Landau–Rumer loss of a transverse mode at 10 GHz and 6 K

Problem

A transverse acoustic wave of frequency f = ω/2π = 10 GHz travels through a resonator crystal at T = 6 K. An unbounded isotropic model solid stands in for gallium arsenide. All its parameters are assumed, and the results are those of the model:

• density ρ = 5300 kg/m³
• longitudinal sound speed v_L = 5000 m/s
• transverse sound speed v_T = 3000 m/s
• anharmonic coupling constant g = 2
• lifetime of the thermal phonons τ = 10 ns, independent of their frequency
• Debye temperature of the longitudinal branch Θ = 300 K

The branches are linear: ω = v_T q for the wave, and Ω = v_L k for longitudinal phonons up to ħΩ = k_BΘ. A strain ε_ij that varies slowly over a length 1/k shifts the frequency of a longitudinal phonon moving along the unit vector e by

δΩ = −gΩ Σ_ij e_i ε_ij e_j.

The thermal phonons are held in equilibrium at T. Keep one three-phonon process, the absorption of a quantum of the wave by a longitudinal phonon that stays longitudinal, together with its inverse. Define Q = ω/Γ, where Γ is the energy decay rate due to this process.

(a) Find the phonons that can absorb a quantum of the wave.
(b) Derive 1/Q for ωτ ≫ 1 and ħω ≪ k_BT ≪ k_BΘ.
(c) Evaluate Q, fQ, the energy decay time and the amplitude attenuation coefficient.
(d) Check the three inequalities. Model the finite lifetime by a Lorentzian of half-width 1/τ in the frequency balance.
(e) Find Q and fQ at f = 5 GHz and the original temperature, then at T = 12 K and the original frequency, with the model parameters fixed.

Solution

(a) Kinematics

Take the wave along z, polarised along x. Let θ and φ be the polar and azimuthal angles of the phonon wave vector k, and put s = v_T/v_L = 0.600. Then q = ω/(s v_L).

Absorption takes k to k′ = k + q (vector sum) and Ω to Ω′ = Ω + ω. Squaring the first relation and multiplying by v_L² gives

(Ω + ω)² = Ω² + (ω/s)² + 2(ω/s)Ω cos θ,

cos θ = s − ½(1 − s²)ω/(sΩ).  (1)

Since s < 1, the right side is below 1. It is at least −1 for Ω ≥ ½(1 − s)ω/s, so the process is allowed for phonon frequencies Ω/2π above 3.33 GHz.

For Ω ≫ ω/s, (1) reduces to cos θ = s. The absorbing phonons lie on a cone of half-angle 53.1° about z. Their velocity along z, v_L cos θ, equals the phase velocity v_T of the wave.

(b) Loss formula

Coupling. The displacement u_x(z) produces the shear S = ∂u_x/∂z, with ε_xz = ε_zx = S/2. Hence

δΩ = −γΩS,  γ = g e_x e_z = g sin θ cos θ cos φ.  (2)

Quantise the wave in a periodic volume V, with annihilation operator b:

u_x = √(ħ/(2ρVω)) (b exp(iqz) + b† exp(−iqz)).

This normalisation gives the energy ħω per quantum. The shear carries a further factor q.

For s of order one and ħω ≪ k_BT, phonons with ħΩ of order k_BT have q ≪ k. The shift (2) then applies locally, and ħδΩ acts on the phonon as a potential. Its part proportional to b exp(iqz) takes k to k + q. To leading order in q/k the squared matrix element, without occupation factors, is

|M|² = (ħγΩ)² ħq²/(2ρVω).  (3)

Rate equation. For ωτ ≫ 1 the phonon levels are sharp on the scale of ω. Fermi's golden rule, to lowest order in the coupling, gives the rate coefficient

W_k = (2π/ħ²)|M|² δ(Ω′ − Ω − ω) = [πħq²γ²Ω²/(ρVω)] δ(Ω′ − Ω − ω).

Let N be the number of quanta in the wave. Write n(Ω) = 1/(exp(ħΩ/k_BT) − 1), n = n(Ω) and n′ = n(Ω′). Absorption minus emission gives

dN/dt = −Σ_k W_k [N n(1 + n′) − (N + 1)(1 + n)n′].

For Ω′ = Ω + ω the Bose function obeys (1 + n)n′ = (n − n′) n(ω). The bracket therefore equals (n − n′)(N − n(ω)). The excess of N over its thermal value decays exponentially at the rate

Γ = Σ_k W_k (n − n′).  (4)

Expansion. To leading order in ħω/k_BT and q/k,

n − n′ = ω(−dn/dΩ),  Ω′ − Ω = v_L qμ,  μ = cos θ.

Replace Σ_k by V∫d³k/(2π)³, with d³k = Ω² dΩ dμ dφ/v_L³. The volume cancels and (4) factorises:

Γ = [πħq²/(8π³ρv_L³)] A B.  (5)

The angular factor A follows from (2). The delta function fixes μ = s, and cos²φ integrates to π:

A = ∫dφ ∫dμ γ² δ(v_L qμ − ω) = πg²s²(1 − s²)/(v_L q).  (6)

For the thermal factor B put ω_th = k_BT/ħ and x = Ω/ω_th. For T ≪ Θ the upper limit x = Θ/T is taken to infinity. One integration by parts and the Bose integral ∫₀^∞ x³ dx/(eˣ − 1) = π⁴/15 give

B = ∫Ω⁴(−dn/dΩ) dΩ = ω_th⁴ ∫₀^∞ x⁴eˣ dx/(eˣ − 1)² = (4π⁴/15) ω_th⁴.  (7)

Insert (6) and (7) in (5):

Γ = (π³/30) g²s²(1 − s²) ħq ω_th⁴/(ρv_L⁴).

Divide by ω = s v_L q:

1/Q = (π³/30) s(1 − s²) g² (k_BT)⁴/(ρv_L⁵ħ³).  (8)

This is the Landau–Rumer law for the model. The powers of ω in Γ are one from q²/ω in (3), one from n − n′, and minus one from the delta function. Thus Γ ∝ ω, and Q is independent of frequency. In T⁴, two powers come from the density of phonon states and two from the coupling Ω².

(c) Numbers

ω = 6.28 × 10¹⁰ s⁻¹
k_BT = 8.28 × 10⁻²³ J
ω_th = 7.86 × 10¹¹ s⁻¹

The last fraction in (8) is the ratio of

(k_BT)⁴/ħ³ = k_BT ω_th³ = 4.02 × 10¹³ J/s³

to

ρv_L⁵ = 1.66 × 10²² J/s³,

where (kg/m³)(m/s)⁵ = kg m²/s⁵ = J/s³. The units cancel, and the ratio is 2.42 × 10⁻⁹. The prefactor is (π³/30)s(1 − s²)g² = 1.59. Hence

1/Q = 3.85 × 10⁻⁹,  Q = 2.60 × 10⁸,  fQ = 2.60 × 10¹⁸ Hz.

The energy decay rate is Γ = ω/Q = 242 s⁻¹, and the decay time is 1/Γ = 4.14 ms.

The energy travels at v_T and is quadratic in the amplitude. The amplitude therefore falls as exp(−αz), with

α = Γ/(2v_T) = 0.0403 m⁻¹.

(d) Premises

Small quantum. Here ħω/k_BT = 0.0800. The integrand of (7) equals x⁴/(4 sinh²(x/2)). It peaks where x coth(x/2) = 4, at x = 3.83, a phonon frequency of 479 GHz. At that frequency q/k = ω/(sΩ) = 0.0348. Both expansion parameters are small.

Low temperature. Here Θ/T = 50. The part of the integral (7) beyond this limit is a fraction 5.0 × 10⁻¹⁷ of the whole.

Sharp levels. Here ωτ = 628. In (6) replace δ(Δ) by (τ/π)/(1 + Δ²τ²), with Δ = v_L q(μ − s). The cone acquires a half-width in μ of

w = 1/(v_L qτ) = s/(ωτ) = 9.55 × 10⁻⁴.

Since τ does not depend on Ω, B is unchanged, and 1/Q is multiplied by

R = [1/(s²(1 − s²))] ∫₋₁¹ dμ μ²(1 − μ²) (w/π)/((μ − s)² + w²).

Numerical integration gives R = 0.9973. The assumed lifetime lowers the loss (8) by 0.27 %.

(e) Scaling

By (8), Q ∝ T⁻⁴ and fQ ∝ f T⁻⁴. The premises confine this law to T ≪ Θ and to 1/(2πτ) ≪ f ≪ k_BT/h. At 6 K the two frequency bounds are 15.9 MHz and 125 GHz.

At f = 5 GHz and T = 6 K, Q stays at 2.60 × 10⁸. The product fQ falls in proportion to f, to 1.30 × 10¹⁸ Hz.

At f = 10 GHz and T = 12 K, Θ/T = 25 and the loss rises by a factor 16. Then Q = 1.62 × 10⁷ and fQ = 1.62 × 10¹⁷ Hz.

The loss 1/Q is plotted against frequency at 6 K and 12 K, from the sharp-level law (8) and with the Lorentzian factor R of (d) for τ = 10 ns. For ωτ ≫ 1 the Lorentzian curves join the frequency-independent values of (8), which lie a factor 16 apart. They drop well below these values as f falls towards 1/(2πτ) = 15.9 MHz, where the levels are no longer sharp and the curves only indicate that (8) fails.

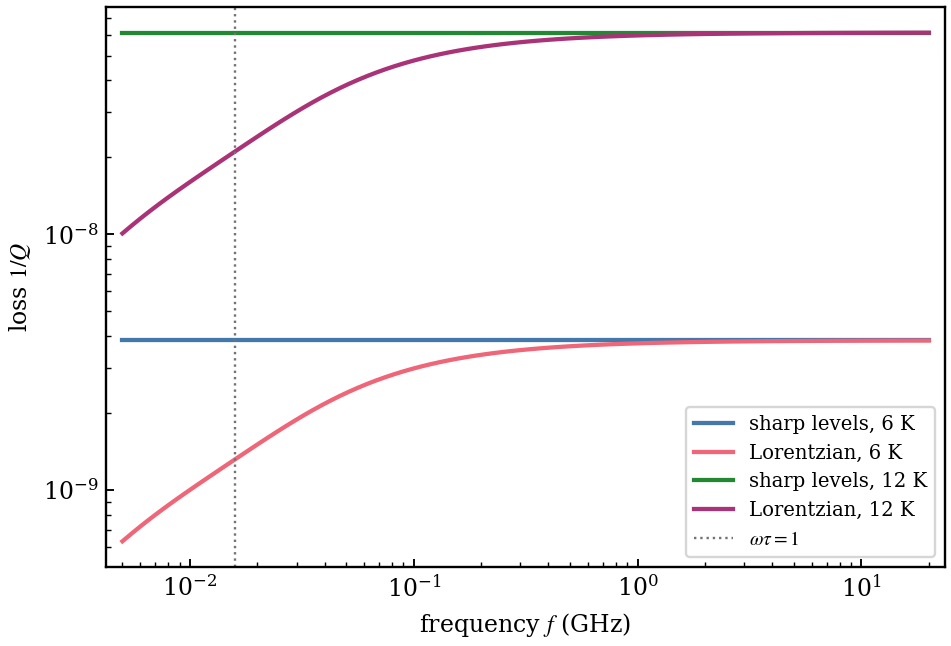

